# How strong a barrier removes the bound state of a waveguide bend?

A particle in a right-angle bend of two long hard-wall channels, each of width $w$, can be bound below the channel threshold $E_1=\hbar^2\pi^2/2mw^2$ with no attractive potential. To measure how robust this binding is, put a thin barrier $V=(\hbar^2 g/2m)\,\delta$ across each mouth of the corner square.

The matrix $M$, from mode matching, turns the transverse-mode amplitudes at the mouths into the slope mismatch there. A bound state needs $M$ to have a zero eigenvalue. The barriers demand a slope jump $g\psi$, so $M$ becomes $M+g$: every curve below moves up rigidly by $g$, or equivalently the grey zero line moves down to $-g$.

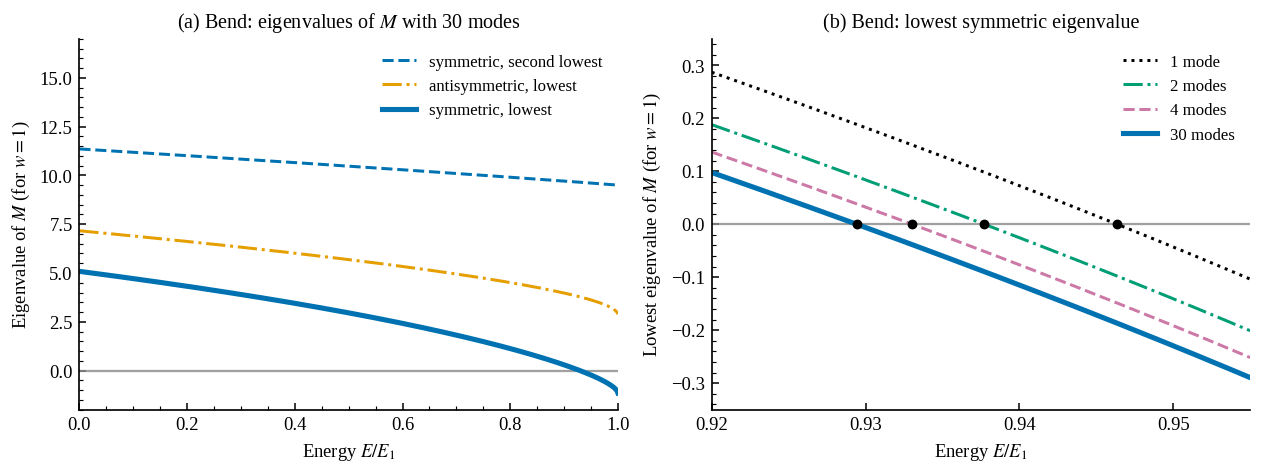

**Readings.** At the right edge of panel (a), $E=E_1$:

- symmetric, lowest: $-1.2\pm0.2$
- antisymmetric, lowest: $+2.9\pm0.2$

Both are in units of $1/w$.

**Barrier that unbinds.** As $g$ grows, the bound energy climbs from the black dot on the thick curve in panel (b) towards threshold. The lowered line misses the curve once $g_c w=1.2\pm0.2$. Since $\hbar^2/2m=E_1w^2/\pi^2$, the critical strength (height times thickness) is

$$\frac{\hbar^2 g_c}{2m}=\frac{1.2\pm0.2}{\pi^2}\,E_1w=(0.12\pm0.02)\,E_1w .$$

A barrier $0.05\,w$ thick would need a height of only about $2.4\,E_1$.

**Well that binds a second state.** With $g<0$ the line rises, and it first meets the antisymmetric curve at $gw=-2.9\pm0.2$, a well of strength $(0.29\pm0.02)\,E_1w$ at each mouth.

Truncation hardly matters here: in panel (b), going from 4 to 30 modes shifts the curve by about 0.04, well inside the reading error.

**Why the state exists.** A negative eigenvalue at threshold means that some wave joining the two arms has less kinetic energy than $E_1$, so the ground state is bound. For the bare bend, $M$ has exactly one negative eigenvalue there, hence one bound state, and the size of that eigenvalue is the margin $g_c$. Between the two critical strengths there is always exactly one bound state.